# Appendix: Normalisation and antisymmetriser form of a Slater determinant

## 1. Conventions and statement

The coordinate $x=(\mathbf r,\sigma)$ joins position and spin, and $\int dx$ includes the sum over $\sigma$. Inner products are antilinear in the bra. The spin orbitals $\chi_1,\dots,\chi_N$ and $\chi'_1,\dots,\chi'_N$ are square integrable and need not be orthogonal. Their products are

$$\theta=\chi_1(x_1)\cdots\chi_N(x_N),\qquad \theta'=\chi'_1(x_1)\cdots\chi'_N(x_N).$$

A permutation $P$ of $1,\dots,N$ with sign $\varepsilon_P=(-1)^P$ acts on functions by

$$(Pf)(x_1,\dots,x_N)=f(x_{P(1)},\dots,x_{P(N)}),$$

and the antisymmetriser is

$$\mathcal A=\frac1{N!}\sum_P\varepsilon_P P .$$

The Leibniz formula for a determinant, applied to the matrix with row index $i$ and column index $j$, gives

$$\Psi=\sqrt{N!}\,\mathcal A\theta=\frac1{\sqrt{N!}}\sum_P\varepsilon_P\prod_{i}\chi_i(x_{P(i)})=\frac1{\sqrt{N!}}\det[\chi_j(x_i)] .$$

Likewise $\Phi=\sqrt{N!}\,\mathcal A\theta'$.

The operator $O$ is linear and symmetric in the particles: it is defined on a linear space $\mathcal D$ of functions that every $P$ maps into itself, and $PO=OP$ there. For matrix elements, $\theta'$ lies in $\mathcal D$.

**Result.** The antisymmetriser is Hermitian and idempotent, and it commutes with $O$ on $\mathcal D$. Moreover,

$$\langle\Psi|O|\Phi\rangle=N!\,\langle\theta|O\mathcal A|\theta'\rangle,\qquad \langle\Psi|\Phi\rangle=\det[\langle\chi_i|\chi'_j\rangle].$$

For $\Phi=\Psi$ the second formula reads $\langle\Psi|\Psi\rangle=\det\mathbf S$ with $S_{ij}=\langle\chi_i|\chi_j\rangle$. Orthonormal spin orbitals have $\mathbf S=\mathbf 1$ and therefore $\langle\Psi|\Psi\rangle=1$.

## 2. First derivation: the permutation group

**Hermiticity.** In $\langle f|Pg\rangle$ substitute $y_i=x_{P(i)}$, so that $x_i=y_{P^{-1}(i)}$. The integration measure is unchanged, and

$$\langle f|Pg\rangle=\langle P^{-1}f|g\rangle .$$

Hence $P^\dagger=P^{-1}$. A permutation and its inverse have the same sign, and $P^{-1}$ runs through the whole group when $P$ does. Therefore

$$\mathcal A^\dagger=\frac1{N!}\sum_P\varepsilon_{P^{-1}}P^{-1}=\mathcal A .$$

**Idempotency.** Let $Q$ be a fixed permutation and set $P'=QP$. Then $\varepsilon_P=\varepsilon_Q\varepsilon_{P'}$, and

$$Q\mathcal A=\frac1{N!}\sum_P\varepsilon_P QP=\varepsilon_Q\frac1{N!}\sum_{P'}\varepsilon_{P'}P'=\varepsilon_Q\mathcal A .$$

Multiplication by $\varepsilon_Q$ and averaging over $Q$ yields

$$\mathcal A^2=\frac1{N!}\sum_Q\varepsilon_Q\,Q\mathcal A=\frac1{N!}\sum_Q\varepsilon_Q^2\,\mathcal A=\mathcal A .$$

**Commutation.** Since $PO=OP$ on $\mathcal D$ for every $P$, the weighted sum obeys $\mathcal AO=O\mathcal A$ on $\mathcal D$.

**Matrix elements.** These three properties, used in the order Hermiticity, commutation, idempotency, give

$$\langle\Psi|O|\Phi\rangle=N!\,\langle\mathcal A\theta|O\mathcal A\theta'\rangle
=N!\,\langle\theta|\mathcal AO\mathcal A\theta'\rangle
=N!\,\langle\theta|O\mathcal A^2\theta'\rangle
=N!\,\langle\theta|O\mathcal A\theta'\rangle .$$

**Overlap.** With $O=1$ the factor $N!$ cancels the prefactor of $\mathcal A$. In the term of permutation $P$, the coordinate $x_{P(i)}$ carries $\chi'_i$ from the ket and $\chi_{P(i)}$ from the bra. The integral factorises:

$$\langle\Psi|\Phi\rangle=\sum_P\varepsilon_P\prod_i\langle\chi_{P(i)}|\chi'_i\rangle=\det[\langle\chi_i|\chi'_j\rangle].$$

This completes the first derivation.

## 3. Second derivation: Laplace expansion and induction

This route starts from the determinant and obtains the matrix elements before the properties of $\mathcal A$.

**Lemma.** For every square-integrable antisymmetric function $F$,

$$\langle\Psi|F\rangle=\sqrt{N!}\,\langle\theta|F\rangle .$$

*Proof.* For $N=1$ both sides are $\langle\chi_1|F\rangle$. Let $N\ge2$ and suppose that the lemma holds for $N-1$ particles. Expansion of the determinant along the row of $x_1$ gives

$$\Psi=\frac1{\sqrt N}\sum_{j=1}^N(-1)^{1+j}\chi_j(x_1)\,\Psi^{(j)}(x_2,\dots,x_N),$$

where $\Psi^{(j)}$ is the $(N-1)$-particle determinant without $\chi_j$, with prefactor $1/\sqrt{(N-1)!}$. For almost every fixed $x_1$, $F$ is a square-integrable antisymmetric function of the other coordinates. The induction hypothesis then gives

$$\langle\Psi|F\rangle=\sqrt{\frac{(N-1)!}{N}}\sum_{j=1}^N(-1)^{1+j}I_j,$$

$$I_j=\int\chi_j^*(x_1)\,\chi_1^*(x_2)\cdots\chi_{j-1}^*(x_j)\,\chi_{j+1}^*(x_{j+1})\cdots\chi_N^*(x_N)\,F\,dx_1\cdots dx_N .$$

Rename the coordinates so that each $\chi_k^*$ has the argument $y_k$. The first argument of $F$ is then $y_j$, followed by the others in increasing order. Moving $y_j$ to position $j$ takes $j-1$ exchanges of neighbours, so $I_j=(-1)^{j-1}\langle\theta|F\rangle$. The two signs cancel, and the $N$ terms are equal:

$$\langle\Psi|F\rangle=N\sqrt{\frac{(N-1)!}{N}}\,\langle\theta|F\rangle=\sqrt{N!}\,\langle\theta|F\rangle .\qquad\blacksquare$$

**Matrix elements.** An exchange $T$ of two particles reverses the sign of $\Phi$, since it exchanges two rows of a determinant. Hence $TO\Phi=OT\Phi=-O\Phi$, and $O\Phi$ is antisymmetric. The lemma with $F=O\Phi$ gives

$$\langle\Psi|O|\Phi\rangle=\sqrt{N!}\,\langle\theta|O\Phi\rangle=N!\,\langle\theta|O\mathcal A|\theta'\rangle .$$

**Overlap.** Take $F=\Phi$. Row $i$ of $\det[\chi'_j(x_i)]$ depends on $x_i$ alone, and a determinant is linear in each row. Each factor $\chi_i^*(x_i)$ and its integral can therefore be taken into row $i$:

$$\langle\Psi|\Phi\rangle=\int\prod_i\chi_i^*(x_i)\,\det[\chi'_j(x_i)]\,dx_1\cdots dx_N=\det[\langle\chi_i|\chi'_j\rangle].$$

**Hermiticity and idempotency.** Let $\{\varphi_k\}$ be a complete orthonormal set of spin orbitals. For an index list $L=(l_1,\dots,l_N)$ let $\theta_L$ be the product of the $\varphi_{l_i}(x_i)$, and let $D_L=\sqrt{N!}\,\mathcal A\theta_L$. For two strictly increasing lists $K$ and $L$, the overlap formula gives

$$\langle D_K|D_L\rangle=\det[\delta_{k_il_j}]=\delta_{KL},$$

because $K\ne L$ leaves an index of $K$ that is absent from $L$, and thus a row of zeros. The operator

$$\Pi=\sum_{K\ \text{increasing}}|D_K\rangle\langle D_K|$$

is therefore an orthogonal projector. For an arbitrary list $L$, the complex conjugate of the lemma gives $\langle D_K|\theta_L\rangle=\langle D_K|D_L\rangle/\sqrt{N!}$. The determinant $D_L$ vanishes if an index repeats, and otherwise equals $\pm D_{K}$ for the sorted list $K$. In both cases

$$\Pi\theta_L=\frac1{\sqrt{N!}}\sum_K D_K\langle D_K|D_L\rangle=\frac{D_L}{\sqrt{N!}}=\mathcal A\theta_L .$$

The products $\theta_L$ form a complete set. Both operators are bounded, $\mathcal A$ as a finite sum of norm-preserving permutations. Hence $\mathcal A=\Pi$, which is Hermitian and idempotent.

**Commutation.** Let $\mathcal D$ be dense and let $O^\dagger$ also be defined on it. For an exchange $T$ and $f,g$ in $\mathcal D$,

$$\langle O^\dagger Tg|f\rangle=\langle g|TOf\rangle=\langle g|OTf\rangle=\langle TO^\dagger g|f\rangle ,$$

so $O^\dagger$ is symmetric in the particles too. Both $O$ and $O^\dagger$ then turn antisymmetric functions of $\mathcal D$ into antisymmetric functions, which $\mathcal A=\Pi$ leaves unchanged. It follows that

$$\langle g|\mathcal AOf\rangle=\langle O^\dagger\mathcal Ag|f\rangle=\langle \mathcal AO^\dagger\mathcal Ag|f\rangle=\langle\mathcal Ag|O\mathcal Af\rangle=\langle g|\mathcal AO\mathcal Af\rangle=\langle g|O\mathcal Af\rangle .$$

Since $g$ runs through a dense set, $\mathcal AOf=O\mathcal Af$. This completes the second derivation.

## 4. What each route assumes

**Shared premises.** All particles have the same one-particle space and integration measure, the spin orbitals are square integrable, and $O$ is linear and commutes with permutations. Neither route assumes orthogonality.

**First route.** It uses the group property of permutations, the multiplication rule $\varepsilon_{QP}=\varepsilon_Q\varepsilon_P$, and the invariance of the integral under relabelling. Commutation needs $PO=OP$ on $\mathcal D$, without a density condition or an adjoint of $O$.

**Second route.** It uses the Laplace expansion, the sign change and linearity of determinants, and Fubini's theorem for the integral at fixed $x_1$. The projector step adds a complete orthonormal set of spin orbitals. The commutation step adds a dense $\mathcal D$ on which $O^\dagger$ is defined.

**Normalisation.** Division by $\sqrt{\det\mathbf S}$ requires linearly independent spin orbitals. In that case

$$\sum_{ij}c_i^*S_{ij}c_j=\Big\|\sum_jc_j\chi_j\Big\|^2>0$$

for every nonzero vector $c$. The matrix $\mathbf S$ is positive definite, $\det\mathbf S>0$, and $\Psi/\sqrt{\det\mathbf S}$ has unit norm.

## 5. Application: the H₂ triplet from two 1s functions

Lengths are in bohr. The nuclei lie at $z=-R/2$ and $z=R/2$ with $R=$ 1.4 bohr. The model uses the functions $a=e^{-r_a}/\sqrt\pi$ and $b=e^{-r_b}/\sqrt\pi$, with an assumed exponent of 1 bohr⁻¹. The triplet component with $M_S=1$ has $\chi_1=a\alpha$ and $\chi_2=b\alpha$:

$$\Psi=\frac1{\sqrt2}\,[a(1)b(2)-b(1)a(2)]\,\alpha(1)\alpha(2).$$

In the coordinates $\mu=(r_a+r_b)/R$ and $\nu=(r_a-r_b)/R$ the volume element is $(R^3/8)(\mu^2-\nu^2)\,d\mu\,d\nu\,d\phi$. The overlap $s=\langle a|b\rangle$ becomes

$$s=\frac{R^3}4\int_1^\infty\!d\mu\int_{-1}^1\!d\nu\,(\mu^2-\nu^2)e^{-R\mu}=e^{-R}\left(1+R+\frac{R^2}3\right).$$

Its value is 0.753. The squared norm is

$$\langle\Psi|\Psi\rangle=\det\begin{pmatrix}1&s\\ s&1\end{pmatrix}=1-s^2,$$

which equals 0.433. The normalised state is $\Psi/\sqrt{1-s^2}$, with the factor $1/\sqrt{1-s^2}=$ 1.52.

The operator $O=z_1z_2$ is symmetric in the electrons. Reflection in the midplane exchanges $a$ and $b$ and reverses $z$, so $\langle a|z|b\rangle=0$ for these real functions. The spherical symmetry of each function about its nucleus gives $\langle a|z|a\rangle=-R/2$ and $\langle b|z|b\rangle=R/2$. The matrix-element formula yields

$$\frac{\langle\Psi|z_1z_2|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=\frac{2\langle\theta|z_1z_2\mathcal A|\theta\rangle}{1-s^2}
=\frac{\langle a|z|a\rangle\langle b|z|b\rangle-\langle a|z|b\rangle\langle b|z|a\rangle}{1-s^2}
=-\frac{R^2}{4(1-s^2)} .$$

The model value is −1.13 bohr². The unantisymmetrised product $\theta$ gives $-R^2/4=$ −0.490 bohr², so antisymmetrisation and normalisation multiply this expectation value by $1/(1-s^2)=$ 2.31.

The triplet and product values of $\langle z_1z_2\rangle$ nearly coincide at large $R$, but separate as the nuclei approach: the product value tends to zero, while the triplet value stays clearly negative. Both are plotted against $R$ with the exponent held at 1 bohr⁻¹, and the vertical line marks the distance used above.

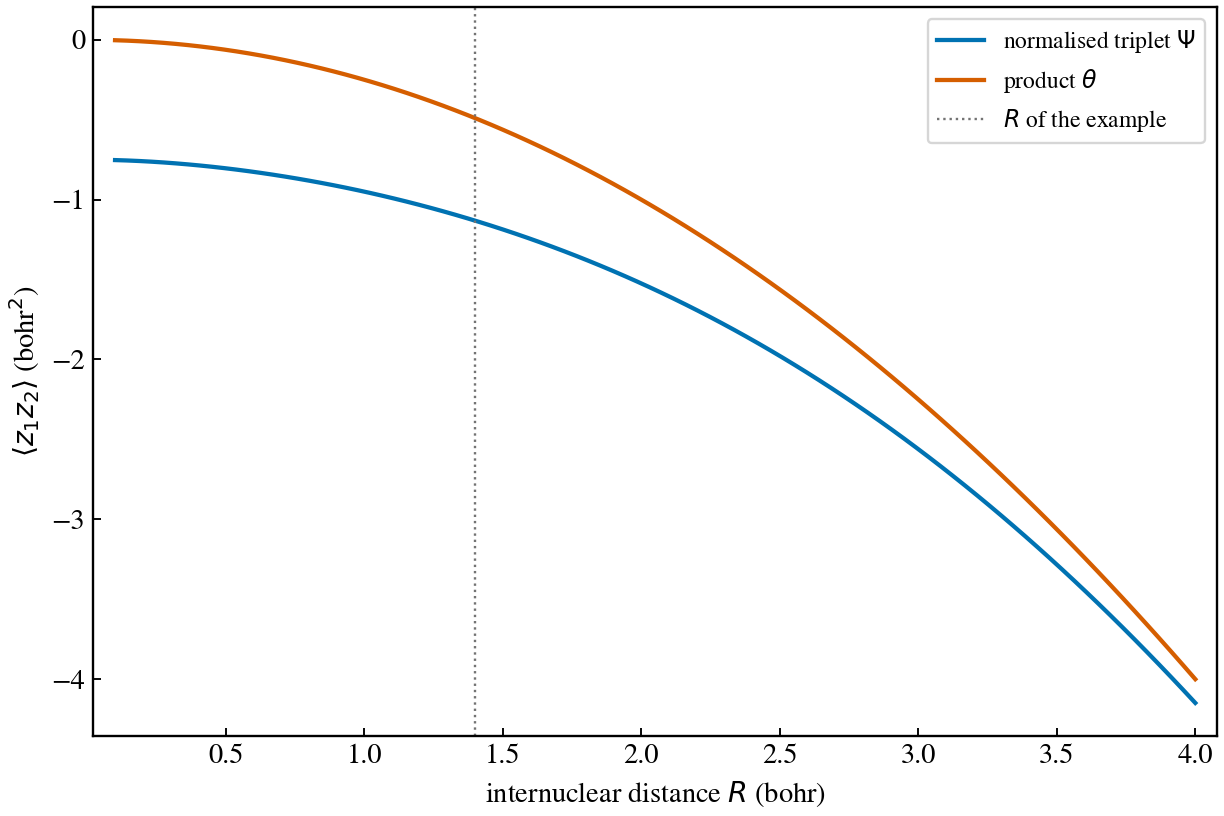

